# Reading the excitation energy off the gap plot

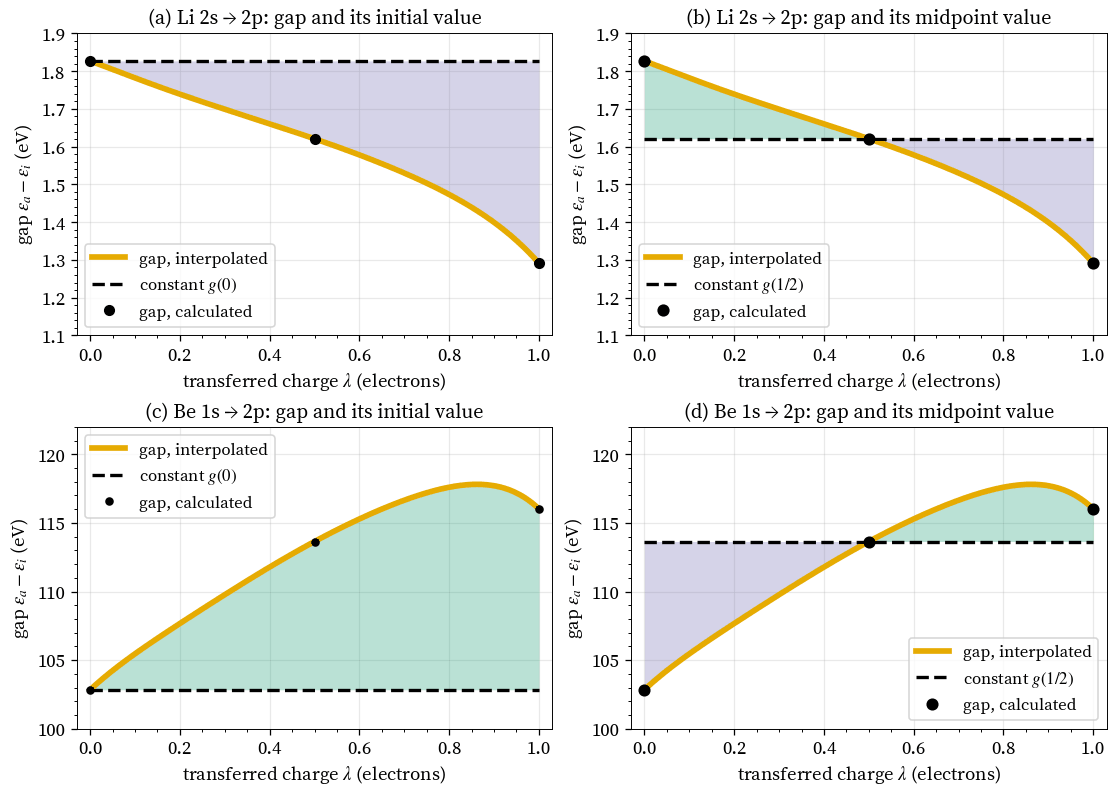

The excitation energy $\Delta E$ is the area under the gap curve from $\lambda=0$ to $1$: moving a little charge $d\lambda$ from the occupied orbital to the empty one costs the gap $g$ times $d\lambda$. Here's how I'd get it for beryllium, using only the black dots. They are calculated; the yellow curve between them is an interpolation made to enclose the known area, so reading it would feed the answer back in.

## Sign first, then size

In panel (d), the dashed line is the half-transfer estimate, $g(1/2)\approx113.6$ eV. The left dot lies much farther below it than the right dot lies above, so expect to correct downwards.

For the size, put a parabola through the three dots (Simpson's rule):

$$\Delta E\approx\frac{g(0)+4g(1/2)+g(1)}{6}$$

Take $g(0)\approx102.8$ eV and read $g(1)$ from the right-hand dot. You should get about 112.2 eV.

Subtracting the total energies of the two states, in the same local spin-density calculation for a free atom, gives 112.55 eV. So three dots land within a few tenths of an eV, while the midpoint alone is off by about 1 eV.

To do better, calculate new self-consistent gaps at $\lambda=0.25$ and $0.75$, and apply Simpson's rule to each half.